# Counting bonds in a nitrogen-rich nitride

**Student:** This nitride was grown at 550 °C from bis(tertiary-butylamino)silane. Its N/Si ratio is above 4/3, so nitrogen can use up every silicon valence. Surely there are no Si-Si bonds to look for.

**Lecturer:** Let the data decide. These readings are made for the exercise and rounded as data are. The standard errors include the rounding, and all errors are independent.

| Reading | Value | Standard error |
|---|---:|---:|
| $x=[\mathrm N]/[\mathrm{Si}]$ | 1.40 | 0.01 |
| $y=[\mathrm H]/[\mathrm{Si}]$ | 0.40 | 0.03 |
| N-H infrared band area $A_N$ (cm⁻¹) | 0.64 | 0.02 |
| Si-H infrared band area $A_S$ (cm⁻¹) | 0.090 | 0.009 |
| Silicon density $[\mathrm{Si}]$ (cm⁻³) | 3.4 × 10²² | 0.1 × 10²² |

Square brackets around an atom mean atoms per volume; around a pair, bonds per volume. We want the densities of all four bond types: Si-Si, Si-N, Si-H and N-H.

**Student:** What does the model assume?

**Lecturer:** Residual carbon is neglected. Silicon has four bonds, nitrogen three and hydrogen one, with every valence filled. There are no N-N or H-H bonds. Count bond ends on each element:

$$4[\mathrm{Si}]=2[\mathrm{Si\text{-}Si}]+[\mathrm{Si\text{-}N}]+[\mathrm{Si\text{-}H}],$$

$$3[\mathrm N]=[\mathrm{Si\text{-}N}]+[\mathrm{N\text{-}H}],\qquad [\mathrm H]=[\mathrm{Si\text{-}H}]+[\mathrm{N\text{-}H}].$$

The factor 2 is there because a Si-Si bond has both ends on silicon. Subtract the second balance from the first, and Si-N drops out:

$$[\mathrm{Si\text{-}Si}]=\tfrac12\left(4[\mathrm{Si}]-3[\mathrm N]+[\mathrm{N\text{-}H}]-[\mathrm{Si\text{-}H}]\right).$$

**Student:** The two hydrogen terms have opposite signs. That looks like a slip.

**Lecturer:** Try it on the chain H₃Si-SiH₂-NH-SiH₃. It has three Si, one N, eight Si-H bonds and one N-H bond. The rule gives $(12-3+1-8)/2=1$, and the chain does have one Si-Si bond. Hydrogen on nitrogen occupies a valence that silicon would otherwise fill. Hydrogen on silicon occupies a silicon valence.

Since a bond density cannot be negative, the rule also gives

$$x\le\frac13\left(4+\frac{[\mathrm{N\text{-}H}]}{[\mathrm{Si}]}-\frac{[\mathrm{Si\text{-}H}]}{[\mathrm{Si}]}\right).$$

So 4/3 is not the ceiling when N-H bonds outnumber Si-H bonds.

## From readings to bonds

**Student:** Then I need to know where the hydrogen sits, and $y$ gives me just the total.

**Lecturer:** The infrared areas divide it. Let $\kappa$ be the band area per N-H bond divided by the band area per Si-H bond. We take an assumed value $\kappa=$ 0.7, with an assumed standard error of 0.1. Then

$$\frac{A_N}{A_S}=\kappa\,\frac{[\mathrm{N\text{-}H}]}{[\mathrm{Si\text{-}H}]},\qquad f\equiv\frac{[\mathrm{N\text{-}H}]}{[\mathrm H]}=\frac{A_N}{A_N+\kappa A_S}.$$

The readings give $f=$ 0.910. Per silicon atom, the N-H density is $fy$ and the Si-H density is $(1-f)y$. The other two are

$$s\equiv\frac{[\mathrm{Si\text{-}Si}]}{[\mathrm{Si}]}=\frac{4-3x+(2f-1)y}{2},\qquad b\equiv\frac{[\mathrm{Si\text{-}N}]}{[\mathrm{Si}]}=3x-fy.$$

**Student:** I get $s=$ 0.064. That's positive, in a nitrogen-rich film!

**Lecturer:** Yes. With the hydrogen terms left out you would have found -0.100, a negative bond density. With them, the ceiling on $x$ is 1.443, and the reading lies below it.

## Do the errors swallow the answer?

**Student:** But $s$ is a small remainder of large terms. Why should I believe it?

**Lecturer:** Carry the errors through to first order. Differentiating $s$ gives

$$\delta s=-\tfrac32\,\delta x+\left(f-\tfrac12\right)\delta y+y\,\delta f.$$

For the hydrogen fraction, $f/(1-f)=A_N/(\kappa A_S)$. Taking the logarithm and differentiating gives

$$\delta f=f(1-f)\left(\frac{\delta A_N}{A_N}-\frac{\delta A_S}{A_S}-\frac{\delta\kappa}{\kappa}\right).$$

Independent errors add in quadrature:

$$\sigma_f=f(1-f)\sqrt{\left(\frac{\sigma_{A_N}}{A_N}\right)^2+\left(\frac{\sigma_{A_S}}{A_S}\right)^2+\left(\frac{\sigma_\kappa}{\kappa}\right)^2},$$

$$\sigma_s^2=\tfrac94\sigma_x^2+\left(f-\tfrac12\right)^2\sigma_y^2+y^2\sigma_f^2.$$

The three contributions to $\sigma_s$ are 0.0150 from $x$, 0.0123 from $y$ and 0.0058 from $f$. Together they make $\sigma_s=$ 0.020, so $s$ lies 3.2 standard errors above zero. The N/Si reading supplies more than half of the variance, so halving its error would lower the variance more than halving any other single error.

**Student:** I would have found errors for N-H and Si-H separately, then added those in quadrature.

**Lecturer:** That drops a covariance. Both bond densities come from the same $y$ and $f$, so

$$\mathrm{cov}\big(fy,(1-f)y\big)=f(1-f)\sigma_y^2-y^2\sigma_f^2.$$

Raising $y$ raises both densities; raising $f$ moves hydrogen from one to the other. Working from the independent readings takes care of both effects.

The same differentiation gives the errors of the other bonds:

$$\sigma_b^2=9\sigma_x^2+f^2\sigma_y^2+y^2\sigma_f^2,$$

$$\sigma_{\mathrm{NH}}^2=f^2\sigma_y^2+y^2\sigma_f^2,\qquad \sigma_{\mathrm{SiH}}^2=(1-f)^2\sigma_y^2+y^2\sigma_f^2.$$

## Two last objections

**Student:** You assumed $\kappa$. Perhaps it creates the Si-Si bonds.

**Lecturer:** Find the value that would remove them. Setting $s=0$ requires $(2f-1)y=3x-4$, hence

$$\kappa_0=\frac{A_N}{A_S}\,\frac{y-(3x-4)}{y+(3x-4)}.$$

With the other readings at their central values, $\kappa_0=$ 2.37. Because $f$ falls as $\kappa$ rises, $s$ stays positive for every $\kappa$ below $\kappa_0$. Our assumed value is less than a third of that.

The curve falls steadily as $\kappa$ rises, but it is still well above zero at the assumed value and reaches zero only at $\kappa_0$. It shows $s$ against $\kappa$, with $x=$ 1.40, $y=$ 0.40, $A_N=$ 0.64 cm⁻¹ and $A_S=$ 0.090 cm⁻¹ held fixed.

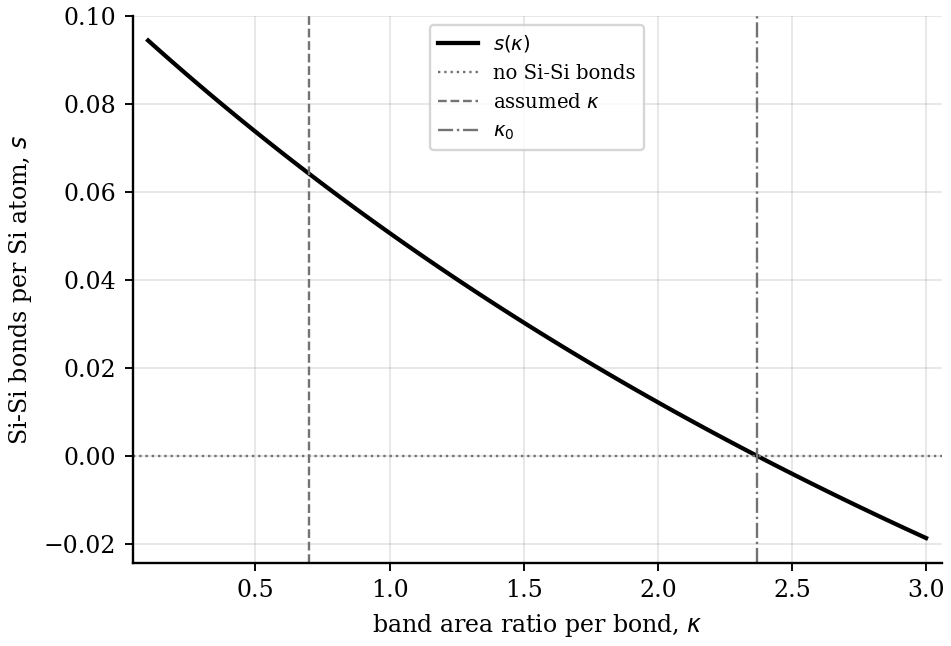

**Student:** And if the film contains N-N bonds after all?

**Lecturer:** Then the nitrogen balance gains a term $2[\mathrm{N\text{-}N}]$. Repeat the subtraction:

$$[\mathrm{Si\text{-}Si}]-[\mathrm{N\text{-}N}]=\tfrac12\left(4[\mathrm{Si}]-3[\mathrm N]+[\mathrm{N\text{-}H}]-[\mathrm{Si\text{-}H}]\right).$$

Our number becomes a lower bound on the Si-Si density. Allowing N-N bonds therefore calls for more Si-Si bonds, not fewer.

**Student:** So, with the original premises, my answer per silicon atom is:

| Bond | Bonds per Si atom | Standard error |
|---|---:|---:|
| Si-Si | 0.064 | 0.020 |
| Si-N | 3.836 | 0.041 |
| N-H | 0.364 | 0.028 |
| Si-H | 0.036 | 0.006 |

**Lecturer:** Check the silicon valences: twice the first entry plus the second and fourth gives 4, up to rounding. For the Si-Si density per volume, multiply $s$ by $[\mathrm{Si}]$. Its error is

$$\sigma_{[\mathrm{Si\text{-}Si}]}=\sqrt{[\mathrm{Si}]^2\sigma_s^2+s^2\sigma_{[\mathrm{Si}]}^2}.$$

The result is 2.2 × 10²¹ cm⁻³, with a standard error of 6.9 × 10²⁰ cm⁻³. It is the model's value, since it rests on the assumed $\kappa$ and on the stated bonding premises.